\section*{Anharmonic corrections to stretch and bend partition functions}

Conventional transition-state theory gives the rate coefficient of a reaction between an atom A and a diatomic molecule BC as
\begin{equation}\label{eq:tst}
k=\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q_{\mathrm A}Q_{\mathrm{BC}}}\,e^{-\beta V^\ddagger},
\qquad \beta=\frac{1}{k_BT}.
\end{equation}
The $Q$ are partition functions per unit volume, $Q^\ddagger$ omits the reaction coordinate, and $V^\ddagger$ is the height of the saddle point above the potential minimum of the reactants. Each vibrational energy is measured from the potential minimum of its mode, so the zero-point energies are contained in the $Q$.

The premises are these. The reactants are in thermal equilibrium. Motion along the reaction coordinate is classical and does not recross the dividing surface. The rotors are rigid. Translation, rotation and the individual vibrations are independent, a degenerate bend counting as one two-dimensional vibration.

For a vibration with partition function $q$, define the anharmonic factor
\begin{equation}\label{eq:F}
F=\frac{q}{q_{\mathrm{HO}}},
\end{equation}
where $q_{\mathrm{HO}}$ belongs to the harmonic oscillator with the same mass and the same curvature at the minimum. In $F^{\mathrm{cl}}$ both partition functions are classical; in $F$ both are quantum mechanical. At each \textbf{Predict}, write down an answer before reading on.

\subsection*{Problem 1. Where anharmonicity enters the rate}

The saddle point is linear. Find $\Gamma=k/k_{\mathrm{HO}}$, the ratio of the anharmonic to the harmonic rate coefficient, at fixed geometries, barrier height and harmonic frequencies.

\paragraph{Solution.}
Of the nine coordinates of three atoms, three describe translation and two the rotation of a linear body. The remaining four are the reaction coordinate, one bound stretch (label $s$) and the two components of a degenerate bend (label $b$). The reactant molecule has one stretch (label $r$), and the atom has no vibration.

\medskip\noindent\textbf{Predict.} If anharmonicity enlarges the partition function of the reactant, does $k$ rise or fall?

\medskip\noindent
By independence, each $Q$ in Eq.~\eqref{eq:tst} is a product over modes. The translational, rotational and electronic factors and the barrier exponential are the same in $k$ and $k_{\mathrm{HO}}$ and cancel, leaving
\begin{equation}\label{eq:ratio}
\Gamma=\frac{F_sF_b}{F_r}.
\end{equation}
A factor $F_r>1$ lowers the rate, whereas a factor above one at the transition state raises it.

\subsection*{Problem 2. The classical Morse stretch}

A stretch with displacement $\xi$ and reduced mass $\mu$ has the potential
\begin{equation}\label{eq:morse}
V(\xi)=D_e\left(1-e^{-a\xi}\right)^2,
\qquad \omega=a\sqrt{\frac{2D_e}{\mu}},
\qquad x_e=\frac{\hbar\omega}{4D_e}.
\end{equation}
Define the molecule by its bound orbits, those with energy $E<D_e$, and find $F^{\mathrm{cl}}$ for $k_BT\ll D_e$.

\paragraph{Solution.}
The derivative with respect to $E$ of the phase-space area enclosed by an orbit is the period $\tau(E)$. The classical partition function is therefore
\begin{equation}\label{eq:qcl}
q^{\mathrm{cl}}=\frac1h\int_0^{D_e}\tau(E)\,e^{-\beta E}\,dE .
\end{equation}
For the harmonic oscillator the period is $2\pi/\omega$ and the upper limit is infinite, which gives $q^{\mathrm{cl}}_{\mathrm{HO}}=k_BT/\hbar\omega$.

\medskip\noindent\textbf{Predict.} The Morse well is steeper than its parabola on the inside and flatter on the outside. Does the period grow or shrink with energy, and is $F^{\mathrm{cl}}$ above or below one?

\medskip\noindent
Put $1-e^{-a\xi}=\epsilon\sin\theta$ with $\epsilon=\sqrt{E/D_e}$. Energy conservation gives the velocity $\dot\xi=(\omega/a)\,\epsilon\cos\theta$, and the substitution gives $d\xi=\epsilon\cos\theta\,d\theta/[a(1-\epsilon\sin\theta)]$. One cycle takes the time
\begin{equation}\label{eq:period}
\tau(E)=\frac1\omega\int_0^{2\pi}\frac{d\theta}{1-\epsilon\sin\theta}
=\frac{2\pi}{\omega}\,\frac{1}{\sqrt{1-E/D_e}} .
\end{equation}
The period grows with energy, and so does the density of states $\tau/h$. Insert it in Eq.~\eqref{eq:qcl} and set $z=\beta E$. For large $\beta D_e$, Watson's lemma allows us to expand $(1-t)^{-1/2}=1+\frac12t+\frac38t^2+\dots$ with $t=z/\beta D_e$ and to integrate each term to infinity. With $\int_0^\infty z^ne^{-z}dz=n!$, the asymptotic series is
\begin{equation}\label{eq:morseseries}
F^{\mathrm{cl}}=\int_0^{\beta D_e}\frac{e^{-z}\,dz}{\sqrt{1-z/\beta D_e}}
=1+\frac{k_BT}{2D_e}+\frac34\left(\frac{k_BT}{D_e}\right)^2+\dots
\end{equation}
To first order, and with $D_e=\hbar\omega/4x_e$,
\begin{equation}\label{eq:morsecl}
F^{\mathrm{cl}}=1+\frac{k_BT}{2D_e}=1+2x_e\frac{k_BT}{\hbar\omega}.
\end{equation}
The factor exceeds one, and the mass does not appear in its first form.

\subsection*{Problem 3. The classical degenerate bend}

A bend has two Cartesian components $X$ and $Y$, each with mass $m$, and the potential
\begin{equation}\label{eq:bend}
V=\tfrac12f\rho^2+c\rho^4,
\qquad \rho^2=X^2+Y^2,
\qquad \omega_b=\sqrt{f/m},
\end{equation}
with $f>0$ and $c>0$. Find $F_b^{\mathrm{cl}}$ to first order in $c$.

\paragraph{Solution.}
The momentum integrals cancel in Eq.~\eqref{eq:F}, and the area element of the bending plane is $2\pi\rho\,d\rho$. With $z=\beta f\rho^2/2$, the element $\rho\,d\rho$ is proportional to $dz$ and the quartic term becomes $\beta c\rho^4=\eta z^2$, where $\eta=4ck_BT/f^2$. The harmonic integral is $\int_0^\infty e^{-z}dz=1$, so
\begin{equation}\label{eq:bendseries}
F_b^{\mathrm{cl}}=\int_0^\infty e^{-z-\eta z^2}\,dz=1-2\eta+12\eta^2-\dots
\end{equation}
For $\eta\ll1$ this asymptotic series gives
\begin{equation}\label{eq:bendcl}
F_b^{\mathrm{cl}}=1-\frac{8c\,k_BT}{f^2}.
\end{equation}
The quartic wall narrows the well and reduces the partition function.

\medskip\noindent\textbf{Predict.} Would two independent oscillators, with quartic terms $cX^4$ and $cY^4$, give the same coefficient 8?

\medskip\noindent
Expanding the Boltzmann factor shows that the first-order term is $-\beta c\langle\rho^4\rangle_0$, where the subscript 0 marks a harmonic thermal average. In that average $X$ and $Y$ are independent Gaussian variables with variance $\sigma^2=k_BT/f$ and fourth moment $3\sigma^4$. Hence
\begin{equation}\label{eq:moment}
\langle\rho^4\rangle_0=\langle X^4\rangle_0+2\langle X^2\rangle_0\langle Y^2\rangle_0+\langle Y^4\rangle_0
=(3+2+3)\,\sigma^4=8\sigma^4 ,
\end{equation}
which reproduces Eq.~\eqref{eq:bendcl}. Two independent oscillators would lack the cross term $2cX^2Y^2$ and give 6 in place of 8.

\subsection*{Problem 4. The quantum Morse stretch}

The bound levels of the Morse potential are
\begin{equation}\label{eq:levels}
E_n=\hbar\omega\left[\left(n+\tfrac12\right)-x_e\left(n+\tfrac12\right)^2\right],
\qquad n=0,1,\dots,\quad n+\tfrac12<\frac{1}{2x_e}.
\end{equation}
Find $\ln F$ to first order in $x_e$ at fixed $u=\beta\hbar\omega$, and take its limits for small and large $u$.

\paragraph{Solution.}
The harmonic sum is geometric, $q_{\mathrm{HO}}=1/[2\sinh(u/2)]$, so
\begin{equation}\label{eq:sum}
F=2\sinh\frac u2\;\sum_{n\ \mathrm{bound}}
\exp\left[-u\left(n+\tfrac12\right)+x_eu\left(n+\tfrac12\right)^2\right].
\end{equation}
We expand $\ln F$ because $\ln q$ tends to $-\beta E_0$ at low temperature: a shift of the ground level enters the logarithm linearly, however large $\beta$ is. The harmonic weight of the levels beyond the last bound one is of order $e^{-u/2x_e}$ and vanishes faster than any power of $x_e$, so the sum can be extended to infinity in the first-order term. That term is $x_eu\langle(n+\frac12)^2\rangle_0$.

Each derivative of $q_{\mathrm{HO}}$ with respect to $u$ brings down a factor $-(n+\frac12)$. Therefore
\begin{equation}\label{eq:nsq}
\left\langle\left(n+\tfrac12\right)^2\right\rangle_0
=\frac{1}{q_{\mathrm{HO}}}\frac{d^2q_{\mathrm{HO}}}{du^2}
=\frac14+\frac{1}{2\sinh^2(u/2)},
\end{equation}
and
\begin{equation}\label{eq:morseq}
\ln F=x_e\,g(u),
\qquad g(u)=u\left[\frac14+\frac{1}{2\sinh^2(u/2)}\right].
\end{equation}

\medskip\noindent\textbf{Predict.} The classical correction in Eq.~\eqref{eq:morsecl} vanishes as $T\to0$. Does the quantum correction vanish too?

\medskip\noindent
For $u\ll1$, $\sinh(u/2)\to u/2$ and $\ln F\to2x_e/u$, which is the classical correction. For $u\gg1$ the second term in the bracket dies out exponentially, leaving
\begin{equation}\label{eq:morsezpe}
\ln F\to\frac{x_eu}{4}=-\beta\,\delta E_0,
\qquad \delta E_0=-\tfrac14x_e\hbar\omega .
\end{equation}
Here $\delta E_0$ is the anharmonic shift of the level $n=0$ in Eq.~\eqref{eq:levels}. At low temperature the quantum correction grows as $1/T$ on cooling.

\subsection*{Problem 5. The quantum degenerate bend}

Find $\ln F_b$ to first order in $c$ for the potential of Eq.~\eqref{eq:bend}. Use $u_b=\beta\hbar\omega_b$ and the dimensionless anharmonicity $\lambda=c\hbar\omega_b/f^2$.

\paragraph{Solution.}
First-order thermodynamic perturbation theory gives $\ln F_b=-\beta c\langle\rho^4\rangle_0$, now with a quantum average. By Bloch's theorem for the harmonic oscillator, the thermal distribution of each coordinate is a Gaussian with variance
\begin{equation}\label{eq:variance}
\sigma^2=\frac{\hbar\omega_b}{2f}\coth\frac{u_b}{2}.
\end{equation}

\medskip\noindent\textbf{Predict.} Does the coefficient 8 in Eq.~\eqref{eq:moment} survive quantisation, and which way does the ground level move?

\medskip\noindent
Equation~\eqref{eq:moment} rests on $X$ and $Y$ being independent and Gaussian, and both properties still hold. Inserting the new variance gives
\begin{equation}\label{eq:bendq}
\ln F_b=-8\beta c\,\sigma^4=-2\lambda u_b\coth^2\frac{u_b}{2}.
\end{equation}
For $u_b\ll1$ this tends to $-8\lambda/u_b=-8ck_BT/f^2$, in agreement with Eq.~\eqref{eq:bendcl}. For $u_b\gg1$ the hyperbolic cotangent tends to one, so
\begin{equation}\label{eq:bendzpe}
\ln F_b\to-\beta\,\delta E_0,
\qquad \delta E_0=2\lambda\hbar\omega_b .
\end{equation}
The quartic term raises the zero-point energy of the bend, while the Morse anharmonicity lowers that of a stretch.

\subsection*{Problem 6. The corrected rate coefficient}

Let the two stretches be Morse oscillators with depths $D_r$, $D_s$, frequencies $\omega_r$, $\omega_s$ and anharmonicities $x_r$, $x_s$ defined as in Eq.~\eqref{eq:morse}. Find $\ln\Gamma$ to first order, with its high- and low-temperature forms.

\paragraph{Solution.}
Take the logarithm of Eq.~\eqref{eq:ratio} and insert Eqs.~\eqref{eq:morseq} and \eqref{eq:bendq}, with $u_i=\beta\hbar\omega_i$:
\begin{equation}\label{eq:gamma}
\ln\Gamma=x_s\,g(u_s)-x_r\,g(u_r)-2\lambda u_b\coth^2\frac{u_b}{2}.
\end{equation}
The expansions require $x_r$, $x_s$, $\lambda$, $k_BT/D_r$, $k_BT/D_s$ and $\eta$ to be small compared with one. If all three $u_i$ are small as well, the classical factors apply:
\begin{equation}\label{eq:gammacl}
\ln\Gamma_{\mathrm{cl}}=k_BT\left(\frac{1}{2D_s}-\frac{1}{2D_r}-\frac{8c}{f^2}\right).
\end{equation}

\medskip\noindent\textbf{Predict.} When all three $u_i$ are large, does anharmonicity change the prefactor of Eq.~\eqref{eq:tst} or the energy in its exponent?

\medskip\noindent
Equations~\eqref{eq:morsezpe} and \eqref{eq:bendzpe} then give
\begin{equation}\label{eq:gamma0}
\ln\Gamma_0=-\beta\,\Delta E_0,
\qquad
\Delta E_0=\tfrac14x_r\hbar\omega_r-\tfrac14x_s\hbar\omega_s+2\lambda\hbar\omega_b .
\end{equation}
The energy in the exponent changes by $\Delta E_0$, the zero-point shift of the transition state minus that of the reactant.

\subsection*{Problem 7. The HCl stretch as reactant}

Model HCl as a Morse oscillator with the assumed parameters $\hbar\omega_r=370$~meV and $D_r=4.5$~eV; the results belong to this model. Find $\ln F_r$ at 300~K and compare it with both limiting forms. Check the first-order formula against the sum over bound levels at 300~K and 1500~K.

\paragraph{Solution.}
Equation~\eqref{eq:morse} gives $x_r=0.0206$, and at 300~K the reduced frequency is $u_r=14.3$.

\medskip\noindent\textbf{Predict.} Is the classical form $2x_r/u_r$ or the zero-point form $x_ru_r/4$ the better estimate here?

\medskip\noindent
The zero-point form is $u_r^2/8$ times the classical one, a factor of 25.6 at this temperature. The two are equal at $T=\hbar\omega_r/(\sqrt8\,k_B)=1518$~K. Equation~\eqref{eq:morseq} gives $\ln F_r=0.0735$, which differs from the zero-point form by less than one part in $10^4$, while the classical form gives 0.0029. At 300~K the correction thus comes from the lowering of the ground level by $\frac14x_r\hbar\omega_r=1.90$~meV.

The sum in Eq.~\eqref{eq:sum} gives $\ln F_r=0.0735$ at 300~K. At 1500~K it gives 0.0229, against the first-order value 0.0223; the first-order value differs from the sum by 2.8\%.

\subsection*{Problem 8. The rate of H + HCl}

Complete the model of $\mathrm{H+HCl\to H_2+Cl}$ with an assumed linear H--H--Cl saddle point. Its assumed parameters are $\hbar\omega_s=170$~meV and $D_s=3$~eV for the stretch, and $\hbar\omega_b=60$~meV and $\lambda=0.002$ for the bend. Find $\Gamma$ between 200~K and 1500~K, and identify the largest contribution at 300~K and at 1500~K.

\paragraph{Solution.}
The transition-state stretch has $x_s=0.0142$. At the highest temperature the thermal expansion parameters are $k_BT/D_r=0.029$, $k_BT/D_s=0.043$ and $\eta=4\lambda/u_b=0.017$, all below $1/20$.

\medskip\noindent\textbf{Predict.} Give the sign of each of the three terms in Eq.~\eqref{eq:gamma}. Which way does the rate move?

\medskip\noindent
The transition-state stretch raises the rate; the bend and the reactant stretch lower it. The zero-point shifts in Eq.~\eqref{eq:gamma0} add up to
\begin{equation}\label{eq:shift}
\Delta E_0=(1.90-0.60+0.24)\ \mathrm{meV}=1.54\ \mathrm{meV},
\end{equation}
an increase of the barrier. Equations~\eqref{eq:gamma}, \eqref{eq:gamma0} and \eqref{eq:gammacl}, the last with $c/f^2=\lambda/\hbar\omega_b$, give the following values.

\begin{center}
\begin{tabular}{rrrrrrrr}
\hline
$T$/K & $\ln F_r$ & $\ln F_s$ & $\ln F_b$ & $\ln\Gamma$ & $\ln\Gamma_0$ & $\ln\Gamma_{\mathrm{cl}}$ & $\Gamma$\\
\hline
200 & $0.1103$ & $0.0349$ & $-0.0157$ & $-0.0911$ & $-0.0893$ & $-0.0036$ & $0.913$\\
300 & $0.0735$ & $0.0235$ & $-0.0138$ & $-0.0638$ & $-0.0595$ & $-0.0055$ & $0.938$\\
600 & $0.0370$ & $0.0154$ & $-0.0170$ & $-0.0386$ & $-0.0298$ & $-0.0109$ & $0.962$\\
1500 & $0.0223$ & $0.0233$ & $-0.0357$ & $-0.0346$ & $-0.0119$ & $-0.0273$ & $0.966$\\
\hline
\end{tabular}
\end{center}

Anharmonicity lowers the model's rate coefficient at all four temperatures. The zero-point form is the closer of the two limits at the three lower temperatures, and the classical form is the closer at 1500~K. There the two stretch terms nearly cancel, the bend is the largest contribution, and $k$ falls by 3.4\%. At 300~K the classical form supplies less than a tenth of $\ln\Gamma$. The largest contribution at that temperature is the lowered zero-point energy of the HCl stretch, and $k$ lies 6.2\% below its harmonic value.

The plot below shows $\ln\Gamma$ from Eq.~\eqref{eq:gamma} and its two limiting forms between 200 and 1500~K, for the assumed parameters of the H + HCl model. The full curve follows the zero-point form at low temperature, passes through a broad maximum and turns downward toward the classical form. The two forms cross near 990~K, and each underestimates the reduction of the rate throughout this range.

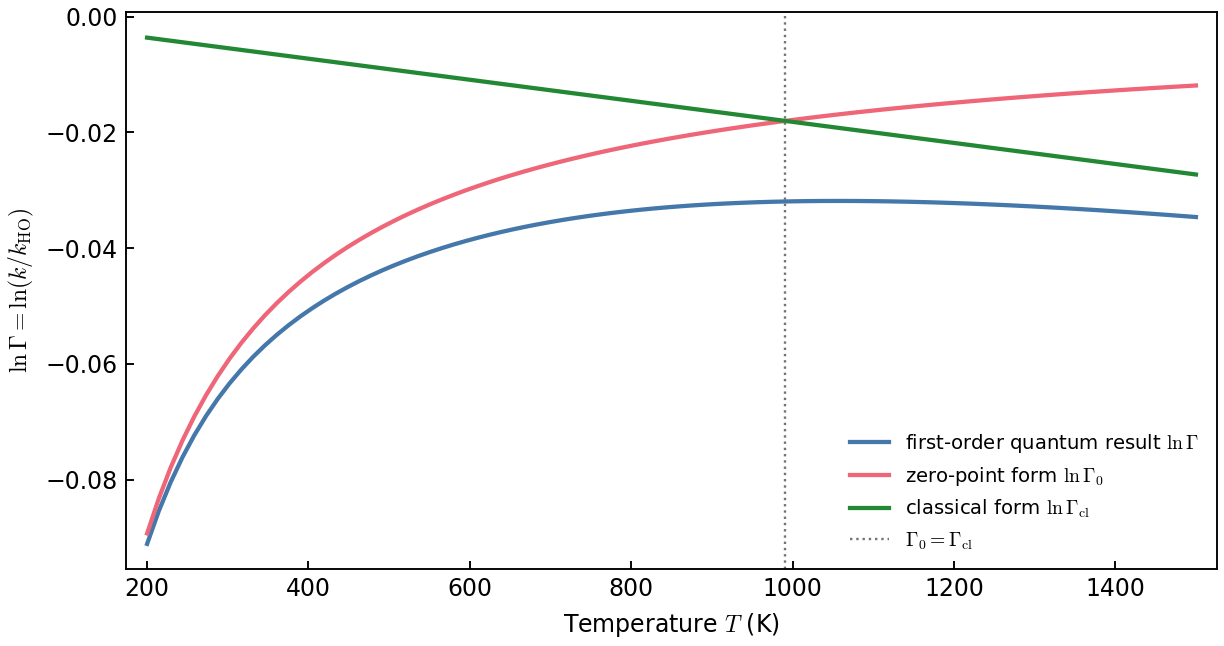

